# Where does the Mott–Bethe formula come from, and why is it finite at zero angle?

I am working through gas electron diffraction from N₂ in the independent-atom model. The calculation starts from the atomic amplitude

$$f(q)=\frac{2\,[Z-F(q)]}{a_0q^2},$$

where $F$ is the Fourier transform of the atom's electron density. How does this follow from the Schrödinger equation, and under which assumptions? The $1/q^2$ looks as if it should diverge in the forward direction, so why doesn't it? I would like to see hydrogen worked out as far as the total elastic cross section, and then how two atomic amplitudes combine into the pattern of a molecule.

---

## Answer

To first order the amplitude is a Fourier transform of the potential. Poisson's equation turns that into the transform of the atom's net charge, $Z-F(q)$, divided by $q^2$. For a neutral spherical atom the numerator also vanishes as $q^2$, so the ratio stays finite. Here are the steps.

### 1. Premises and conventions

1. The projectile is a nonrelativistic electron of mass $m$, charge $-e$ and energy $E=\hbar^2k^2/2m$. It is treated as distinguishable from the atomic electrons, so there is no exchange, and its interaction with the atom is electrostatic.
2. The atom is a point nucleus of charge $Ze$, fixed at the origin, and a frozen electron cloud of number density $\rho(r)\ge0$. The density is spherical, bounded, and falls at least exponentially at large $r$.
3. The atom is neutral: $\int\rho\,d^3r=Z$.
4. The amplitude is kept to first order in the potential (first Born approximation).

I use SI units, with Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$, and time dependence $e^{-iEt/\hbar}$. The amplitude is defined by

$$\psi\;\to\;e^{i\mathbf k\cdot\mathbf r}+f\,\frac{e^{ikr}}{r}\qquad(r\to\infty),$$

so the ratio of scattered to incident flux gives $d\sigma/d\Omega=|f|^2$. The outgoing wave vector is $\mathbf k'=k\hat{\mathbf r}$, at angle $\theta$ to $\mathbf k$, and the momentum transfer is $\hbar\mathbf q$ with

$$\mathbf q=\mathbf k'-\mathbf k,\qquad q=2k\sin\frac{\theta}{2}.\tag{1}$$

### 2. The potential and the first Born term

Rescale the potential energy $V$ to $U=(2m/\hbar^2)\,V$. Since $(2m/\hbar^2)\,e^2/(4\pi\varepsilon_0)=2/a_0$, attraction to the nucleus and repulsion from the cloud give

$$U(r)=-\frac{2}{a_0}\left[\frac Zr-\int\frac{\rho(r')}{|\mathbf r-\mathbf r'|}\,d^3r'\right].\tag{2}$$

By the shell theorem, a shell of radius $r'$ contributes its charge times $1/r$ if $r'<r$ and times $1/r'$ if $r'>r$. Writing $Z$ as the integral of $\rho$ cancels the inner shells and leaves

$$U(r)=-\frac{2}{a_0}\int_r^\infty4\pi r'^2\rho(r')\left(\frac1r-\frac1{r'}\right)dr'.\tag{3}$$

Thus $U$ falls at least exponentially and is absolutely integrable over space, which justifies the short-range asymptotic form used to define $f$.

The Schrödinger equation reads $(\nabla^2+k^2)\psi=U\psi$. The outgoing Green function, which satisfies $(\nabla^2+k^2)G=\delta^3(\mathbf r)$, is $G=-e^{ikr}/(4\pi r)$. It converts the differential equation into the Lippmann–Schwinger equation

$$\psi(\mathbf r)=e^{i\mathbf k\cdot\mathbf r}-\frac1{4\pi}\int\frac{e^{ik|\mathbf r-\mathbf r'|}}{|\mathbf r-\mathbf r'|}\,U(\mathbf r')\,\psi(\mathbf r')\,d^3r'.\tag{4}$$

Far from the atom, $|\mathbf r-\mathbf r'|\to r-\hat{\mathbf r}\cdot\mathbf r'$, so the kernel becomes $(e^{ikr}/r)\,e^{-i\mathbf k'\cdot\mathbf r'}$. The coefficient of the outgoing wave is

$$f=-\frac1{4\pi}\int e^{-i\mathbf k'\cdot\mathbf r}\,U(\mathbf r)\,\psi(\mathbf r)\,d^3r .$$

Iterating (4) generates the Born series, with one more factor of $U$ at each step. By premise 4 we replace $\psi$ in the last integral by the incident wave:

$$f=-\frac{\tilde U(\mathbf q)}{4\pi},\qquad \tilde U(\mathbf q)=\int e^{-i\mathbf q\cdot\mathbf r}\,U(\mathbf r)\,d^3r.\tag{5}$$

### 3. The Mott–Bethe formula

Define the form factor as the transform of the density. The average of $e^{-i\mathbf q\cdot\mathbf r}$ over directions is $\sin(qr)/(qr)$, so

$$F(q)=\int e^{-i\mathbf q\cdot\mathbf r}\rho\,d^3r=4\pi\int_0^\infty r^2\rho(r)\,\frac{\sin qr}{qr}\,dr,\tag{6}$$

and $F(0)=Z$. Apply the Laplacian to (2), using $\nabla^2(1/r)=-4\pi\delta^3(\mathbf r)$. This gives Poisson's equation,

$$\nabla^2U=\frac{8\pi}{a_0}\left[Z\,\delta^3(\mathbf r)-\rho(r)\right].$$

Multiply by $e^{-i\mathbf q\cdot\mathbf r}$ and integrate over space. Two integrations by parts replace $\nabla^2$ by $-q^2$, and the surface terms vanish because $U$ and its gradient decay exponentially, by (3). Hence

$$-q^2\,\tilde U=\frac{8\pi}{a_0}\,[Z-F(q)].$$

Inserting this in (5) gives, for $q>0$,

$$\boxed{f(q)=\frac{2\,[Z-F(q)]}{a_0q^2}}\tag{7}$$

The term $Z$ comes from the nucleus and the term $-F$ from the cloud. At large $q$, $F\to0$ by the Riemann–Lebesgue lemma, and $f$ approaches the Rutherford form for the bare nucleus,

$$f_{\rm R}=\frac{2Z}{a_0q^2}=\frac{Ze^2}{4\pi\varepsilon_0}\,\frac{1}{4E\sin^2(\theta/2)}.$$

At any $q>0$, screening multiplies this by $f/f_{\rm R}=1-F/Z$.

### 4. The forward direction

Neutrality lets us put both terms of (7) under one integral:

$$f(q)=\frac{2}{a_0}\int\rho(r)\,\frac{1}{q^2}\left(1-\frac{\sin qr}{qr}\right)d^3r.$$

For $y>0$ we have $0<1-(\sin y)/y\le y^2/6$, and the ratio of the last two expressions tends to 1 as $y\to0$. The factor multiplying $\rho$ is therefore bounded by $r^2/6$ and tends to $r^2/6$ as $q\to0$. By dominated convergence,

$$\boxed{f(0)=\frac{Z\langle r^2\rangle}{3a_0}},\qquad \langle r^2\rangle=\frac1Z\int r^2\rho\,d^3r.\tag{8}$$

Here $\langle r^2\rangle$ is the mean square radius per electron. The same bounds give $0<f(q)\le f(0)$. So the amplitude is largest in the forward direction, and the total elastic cross section is finite, at most $4\pi f(0)^2$.

### 5. Form factors of exponential shells

One family of densities serves for both hydrogen and the model of nitrogen. For $n=1,2$ and $b>0$, let

$$\rho_n(r)=\frac{b^{2n+1}}{4\pi\,(2n)!}\,r^{2n-2}e^{-br}.$$

The integral $\int_0^\infty r^pe^{-br}dr=p!/b^{p+1}$ shows that each holds one electron and has $\langle r^2\rangle=(2n+1)(2n+2)/b^2$. Replacing $b$ by $b-iq$ and taking the imaginary part gives

$$\int_0^\infty r^pe^{-br}\sin qr\,dr=p!\,\frac{\operatorname{Im}(b+iq)^{p+1}}{(b^2+q^2)^{p+1}}.$$

Equation (6) needs $p=2n-1$. With $\operatorname{Im}(b+iq)^2=2bq$ and $\operatorname{Im}(b+iq)^4=4bq(b^2-q^2)$, the form factors are

$$F_1=\frac1{(1+t)^2},\qquad F_2=\frac{1-t}{(1+t)^4},\qquad t=\frac{q^2}{b^2}.\tag{9}$$

### 6. Hydrogen in its ground state

The 1s density $e^{-2r/a_0}/(\pi a_0^3)$ is $\rho_1$ with $b=2/a_0$. With $u=q^2a_0^2$,

$$F=\frac{16}{(4+u)^2},\qquad 1-F=\frac{u\,(8+u)}{(4+u)^2}.$$

The factor $u$ cancels the $q^2$ in (7):

$$\boxed{f(q)=2a_0\,\frac{8+q^2a_0^2}{(4+q^2a_0^2)^2}}\tag{10}$$

This gives $f(0)=a_0$, in agreement with (8) for $\langle r^2\rangle=3a_0^2$.

For the total elastic cross section, set $x=k^2a_0^2$. By (1), $u=2x(1-\cos\theta)$, so $u$ runs from 0 to $4x$ and $d\Omega=2\pi\sin\theta\,d\theta=(\pi/x)\,du$. Substituting $w=4+u$,

$$\sigma=\frac{4\pi a_0^2}{x}\int_0^{4x}\frac{(8+u)^2}{(4+u)^4}\,du=\frac{4\pi a_0^2}{x}\int_4^{4(1+x)}\left(\frac1{w^2}+\frac8{w^3}+\frac{16}{w^4}\right)dw.$$

The antiderivative is $-1/w-4/w^2-16/(3w^3)$, so

$$\sigma=\frac{\pi a_0^2}{3x}\left[7-\frac3{1+x}-\frac3{(1+x)^2}-\frac1{(1+x)^3}\right].$$

Over the common denominator $(1+x)^3$, the bracket has numerator $7x^3+18x^2+12x$. Therefore

$$\boxed{\sigma=\pi a_0^2\,\frac{7x^2+18x+12}{3(1+x)^3}}\tag{11}$$

As $x\to0$ this first-order expression tends to $4\pi a_0^2=4\pi f(0)^2$, because $q\le2k$ shrinks to zero at every angle. For large $x$ it approaches $7\pi a_0^2/(3x)$, which falls as $1/E$.

### 7. Two atoms

The independent-atom model adds two premises:

5. The molecular potential is the sum of two identical neutral atomic potentials (2), centred at fixed points $\pm\mathbf R/2$.
6. The molecules have random orientations, each fixed during a collision, and intensities from different molecules add.

Equation (5) does not require spherical symmetry and is linear in $U$. Shifting a potential by $\pm\mathbf R/2$ multiplies its transform by $e^{\mp i\mathbf q\cdot\mathbf R/2}$, so

$$f_{\rm mol}=2f(q)\cos\frac{\mathbf q\cdot\mathbf R}{2},\qquad |f_{\rm mol}|^2=2f^2\,[1+\cos(\mathbf q\cdot\mathbf R)].$$

The average over directions of $\mathbf R$ is the same angular integral as in (6). The cross section per molecule is

$$\frac{d\sigma}{d\Omega}=2f(q)^2\,S(q),\qquad S(q)=1+\frac{\sin qR}{qR}.\tag{12}$$

The interference factor $S$ crosses 1 whenever $qR$ is a positive multiple of $\pi$, so the spacing $\pi/R$ of the crossings determines the bond length. Equations (7), (8), (10) and (11) hold under premises 1–4, and (12) under premises 1–6.

### 8. Numerical illustration: a model of N₂

Take $Z$ = 7 and an assumed bond length $R$ = 1.1 Å. Assume that each atom has two electrons in $\rho_1$ with $b_1=2\zeta_1/a_0$ and five in $\rho_2$ with $b_2=2\zeta_2/a_0$, with assumed exponents $\zeta_1$ = 6.7 and $\zeta_2$ = 2.0. The numbers below belong to this model. From (9) and (8),

$$F=\frac{2}{(1+t_1)^2}+\frac{5\,(1-t_2)}{(1+t_2)^4},\qquad f(0)=a_0\left(\frac{2}{\zeta_1^2}+\frac{25}{2\zeta_2^2}\right),$$

where $t_i=q^2/b_i^2$. The forward amplitude is 1.68 Å per atom. Since $S(0)=2$, the forward molecular cross section is $4f(0)^2$ = 11.3 Å²/sr.

At $E$ = 10 keV the wave number is $k$ = 51.2 Å⁻¹. Equations (1), (7) and (12) then give:

| $q$ (Å⁻¹) | $\theta$ (degrees) | $F$ | $f$ (Å) | $S$ | $d\sigma/d\Omega$ (Å²/sr) |
|---|---|---|---|---|---|
| 2 | 2.24 | 5.52 | 1.40 | 1.37 | 5.33 |
| 4 | 4.47 | 3.24 | 0.887 | 0.784 | 1.23 |
| 7 | 7.83 | 1.79 | 0.402 | 1.13 | 0.365 |
| 10 | 11.2 | 1.43 | 0.210 | 0.909 | 0.0805 |
| 20 | 22.5 | 0.751 | 0.0590 | 1.00 | 0.00697 |

Screening reduces the atomic amplitude to a fraction 0.211 of the Rutherford value in the first row, and to 0.893 of it in the last. The crossings $S=1$ are 2.86 Å⁻¹ apart. Setting $dS/dq=0$ gives $\tan qR=qR$, whose first positive root is $qR$ = 4.493. The first minimum of $S$ therefore lies at $q$ = 4.08 Å⁻¹, or $\theta$ = 4.57 degrees, where the model molecule scatters 0.783 times as much as two separate atoms.

Where does screening stop the $1/q^2$ rise toward the forward direction? The plot compares the amplitude (7) of one model nitrogen atom ($Z$ = 7, $\zeta_1$ = 6.7, $\zeta_2$ = 2.0) with the Rutherford amplitude $f_{\rm R}$ of its bare nucleus, on logarithmic axes. The two merge at large $q$, but below about 4 Å⁻¹, where $f_{\rm R}$ crosses the forward limit and keeps growing, $f$ levels off toward $f(0)$ = 1.68 Å.

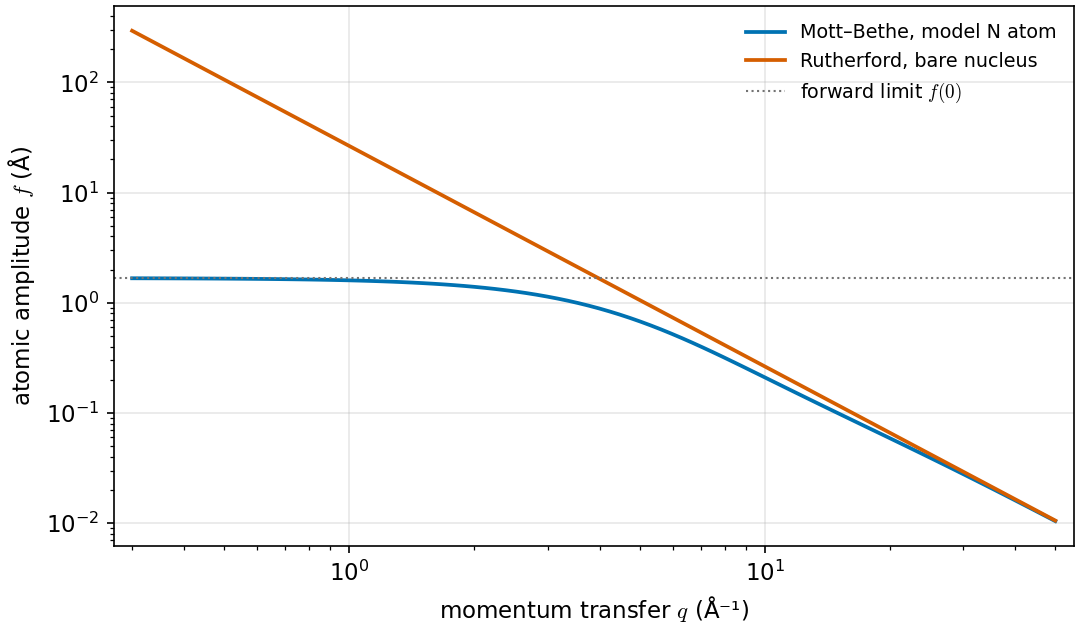

